# Tensioned silicon nanostring: stress stiffening and dissipation dilution

**Problem.** A doubly clamped string of length $L$, thickness $h$, density $\rho$ and Young's modulus $E$ carries a static tensile stress $\sigma$. It vibrates along its thickness. Find the frequency $f_n$ and quality factor $Q_n$ of mode $n=1,2,\dots$ in the limits of weak and strong tension, locate the crossovers, and evaluate a strained crystalline Si string.

**Premises.** The section is rectangular and uniform, $h$ is small against $L$ and against the inverse wave number, and the deflection $u$ is small. Internal friction enters as $E\to E(1+i/Q_{\rm int})$ for motion $e^{i\omega t}$, with constant $Q_{\rm int}\gg1$. The stress $\sigma$ stays real. Results are of first order in $1/Q_{\rm int}$, and $Q=\mathrm{Re}\,\omega/(2\,\mathrm{Im}\,\omega)$.

## (a) Dimensional analysis (4 marks)

The quantities $\omega,L,h,E,\sigma,\rho$ form three dimensionless groups: $\Omega=\omega L\sqrt{\rho/\sigma}$, $h/L$ and $E/\sigma$. The equation of motion merges the last two. With $s=x/L$, the balance of bending, tension and inertia per unit volume becomes

$$\lambda^2u''''-u''=\Omega^2u,\qquad \lambda=\frac hL\sqrt{\frac{E}{12\sigma}},$$

with $u=u'=0$ at $s=0,1$. Hence $\Omega=\Omega_n(\lambda)$. Larger $\sigma$ or $L$ lowers $\lambda$; larger $E$ or $h$ raises it. The density sets the time scale and drops out of $Q_n$.

Friction replaces $\lambda^2$ by $\lambda^2(1+i/Q_{\rm int})$. Expanding $\Omega^2$ to first order gives

$$\frac{Q_{\rm int}}{Q_n}=S_n,\qquad S_n=\frac{d\ln\Omega_n}{d\ln\lambda}.$$

Since $\Omega^2=\int(\lambda^2u''^2+u'^2)\,ds/\int u^2ds$ is stationary in $u$, $S_n$ is the bending share of the elastic energy. Tension stores energy without loss in this model, which dilutes the dissipation.

## (b) Strong tension, $\lambda\ll1$ (6 marks)

The solutions combine $\cos ks,\sin ks$ with $\cosh\kappa s,\sinh\kappa s$, where

$$\kappa^2=k^2+\lambda^{-2},\qquad \Omega=\lambda k\kappa=k\sqrt{1+\lambda^2k^2}.$$

About the midpoint, the clamps require

- odd $n$: $k\tan(k/2)+\kappa\tanh(\kappa/2)=0$;
- even $n$: $k\cot(k/2)=\kappa\coth(\kappa/2)$.

Because $\kappa>1/\lambda$, replacing $\tanh$ and $\coth$ by 1 drops terms of order $e^{-1/\lambda}$. Both conditions then read, with $p=\lambda k$,

$$k=n\pi+2\arctan\frac{p}{\sqrt{1+p^2}}.$$

Here $p$ can serve as the parameter, with $\lambda=p/k$. Let

$$g=\frac{dk}{dp}=\frac{2}{\sqrt{1+p^2}\,(1+2p^2)}.$$

Then $d\ln\Omega/dp=g/k+p/(1+p^2)$ and $d\ln\lambda/dp=1/p-g/k$. Their ratio is

$$S_n=\frac{g\lambda+p^2/(1+p^2)}{1-g\lambda}.\tag{1}$$

**Fixed $n$, $\lambda\to0$.** The phase condition gives $k=n\pi(1+2\lambda+4\lambda^2+\dots)$, so

$$f_n=\frac{n}{2L}\sqrt{\frac{\sigma}{\rho}}\left[1+2\lambda+\left(4+\frac{n^2\pi^2}{2}\right)\lambda^2+\dots\right],$$

$$Q_n=\frac{Q_{\rm int}}{2\lambda+(4+n^2\pi^2)\lambda^2+\dots}.$$

**Origin of the terms.** Near a clamp, $\lambda^2u''''=u''$ gives $u=A(s-\lambda+\lambda e^{-s/\lambda})$. The layer has width $\lambda L=h\sqrt{E/12\sigma}$, independent of $L$. Outside it the string appears pinned at $s=\lambda$, so its effective length is $L(1-2\lambda)$ to first order.

For $u\simeq\sin n\pi s$ outside the layers, $A=n\pi$. The integral $\lambda^2\int u''^2ds$ is $\lambda A^2/2$ per clamp, while $\int u'^2ds=n^2\pi^2/2$. Two clamps contribute the share $2\lambda$. The sinusoidal interior contributes $n^2\pi^2\lambda^2$.

## (c) Large mode number at small $\lambda$ (3 marks)

Hold $p$ fixed and let $\lambda\to0$. Then $k/(n\pi)\to1$, $p\to n\pi\lambda$, and equation (1) becomes

$$S_n\to\frac{p^2}{1+p^2},\qquad \frac{Q_n}{Q_{\rm int}}\to1+\frac1{p^2}.$$

For $p\gg1$, $\Omega\to\lambda n^2\pi^2$ and the dilution disappears. The thin-beam premise requires $kh/L=p\sqrt{12\sigma/E}\ll1$. This regime therefore needs $1\ll p\ll\sqrt{E/12\sigma}$.

## (d) Weak tension, $\lambda\gg1$ (4 marks)

Take odd $n$ and set $\varepsilon=1/\lambda^2$. At $\varepsilon=0$, $k=\kappa=\beta_n$ with $\tan(\beta_n/2)=-\tanh(\beta_n/2)$. Write $\beta=\beta_n$, $t=\tanh(\beta/2)$ and $k=\beta+\varepsilon k_1$, so that $\kappa=\beta+\varepsilon(k_1+1/2\beta)$. The clamping condition at first order is

$$\beta k_1+\frac{1}{2\beta}\left[t+\frac{\beta}{2}(1-t^2)\right]=0.$$

Inserting $k_1$ in $\Omega^2/\lambda^2=k^2(k^2+\varepsilon)$ gives

$$\Omega_n^2=\lambda^2\beta^4+c_n+\dots,\qquad c_n=\beta t(\beta t-2).$$

Therefore

$$f_n=\frac{\beta^2h}{2\pi L^2}\sqrt{\frac{E}{12\rho}}\left[1+\frac{c_n}{2\lambda^2\beta^4}+\dots\right],\qquad \frac{Q_n}{Q_{\rm int}}=1+\frac{c_n}{\lambda^2\beta^4}+\dots$$

For the fundamental, $\beta_1=$ 4.730 and $c_1=$ 12.30. Both corrections are linear in $\sigma$.

## (e) Crossovers and scaling (3 marks)

1. **Tension to bending, fundamental.** The leading forms $\Omega=\pi$ and $\Omega=\lambda\beta_1^2$ meet at $\lambda_c=\pi/\beta_1^2=$ 0.140.
2. **Clamp loss to interior loss.** For $\lambda\ll1$, $2\lambda=n^2\pi^2\lambda^2$ gives $n_*=\sqrt{2/\lambda}/\pi$. There $Q\simeq Q_{\rm int}/4\lambda$, half the low-mode value.
3. **Tension to bending, high modes.** $p=1$ gives $n_b\simeq1/(\pi\lambda)$, where $Q\simeq2Q_{\rm int}$.

| Regime | Leading $f_n$ | Leading $Q_n/Q_{\rm int}$ |
|---|---|---|
| $\lambda\ll1$, $n\ll n_*$ | $(n/2L)\sqrt{\sigma/\rho}$ | $(L/h)\sqrt{3\sigma/E}$ |
| $\lambda\ll1$, $n_*\ll n\ll n_b$ | $(n/2L)\sqrt{\sigma/\rho}$ | $12\sigma L^2/(n^2\pi^2Eh^2)$ |
| $\lambda\ll1$, $n\gg n_b$ | $(\pi n^2h/2L^2)\sqrt{E/12\rho}$ | $1$ |
| $\lambda\gg1$ | $(\beta_n^2h/2\pi L^2)\sqrt{E/12\rho}$ | $1$ |

In the first regime $Q_nf_n=Q_{\rm int}(n\sigma/2h)\sqrt{3/(E\rho)}$ is independent of length. In the second, $Q_n=3Q_{\rm int}\sigma^2/(\pi^2f_n^2\rho Eh^2)$, again without $L$ at fixed frequency.

## (f) Strained crystalline Si string (5 marks)

The string lies along [100], has faces normal to the other cubic axes, and obeys linear elasticity with traction-free sides. Eliminating the transverse strain gives

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) yield $E=$ 130 GPa. The given conditions are $h=$ 20 nm, $L=$ 50 µm and $\sigma=$ 1 GPa. The model assumes $\rho=$ 2300 kg/m³ and $Q_{\rm int}=$ 5000.

These inputs give $\lambda=$ 0.00132, below $\lambda_c$, and a clamp layer of width 65.8 nm. The mode crossovers are $n_*=$ 12.4 and $n_b=$ 242. At fixed $h$, $L$ and $E$, the fundamental reaches $\lambda_c$ when the stress is reduced to 8.79 × 10⁴ Pa.

Solving the phase condition and using equation (1) gives the model's values:

| $n$ | $p$ | $f_n$ (MHz) | $Q_n/Q_{\rm int}$ | $Q_n$ |
|---|---|---|---|---|
| 1 | 0.00415 | 6.61 | 376 | 1.88 × 10⁶ |
| 10 | 0.0415 | 66.2 | 230 | 1.15 × 10⁶ |
| 100 | 0.415 | 715 | 6.72 | 3.36 × 10⁴ |

The first two modes lie below $n_*$; the third lies between $n_*$ and $n_b$. For the fundamental, the expansion in (b) gives $Q_1=$ 1.88 × 10⁶, in agreement with the table.

Equation (1) is compared with the leading forms for clamp loss and interior loss in the plot of $Q_n/Q_{\rm int}$ against $n$, drawn as a continuous variable, for this string at fixed $h=$ 20 nm, $L=$ 50 µm, $\sigma=$ 1 GPa and $E=$ 130 GPa. The full result leaves the clamp-loss plateau as $n$ approaches $n_*$, where the two leading forms cross, and then falls towards the interior-loss line. Near $n_b$ it lies above that line, at about twice $Q_{\rm int}$, because the tension no longer dominates the stored energy.

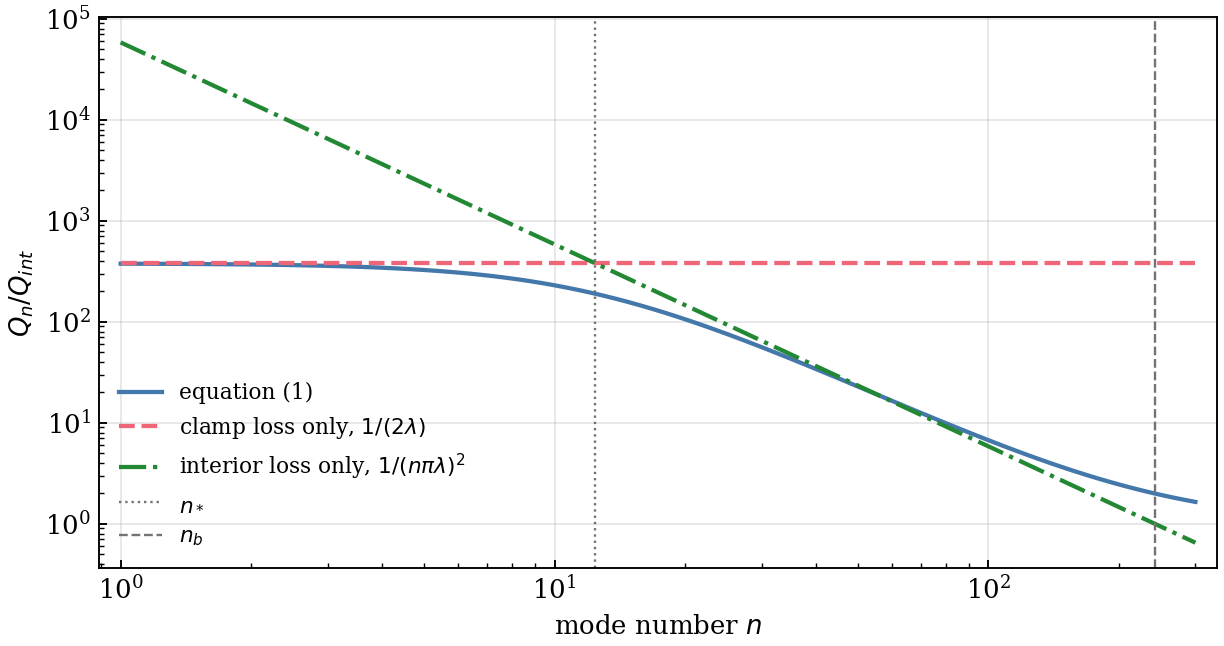

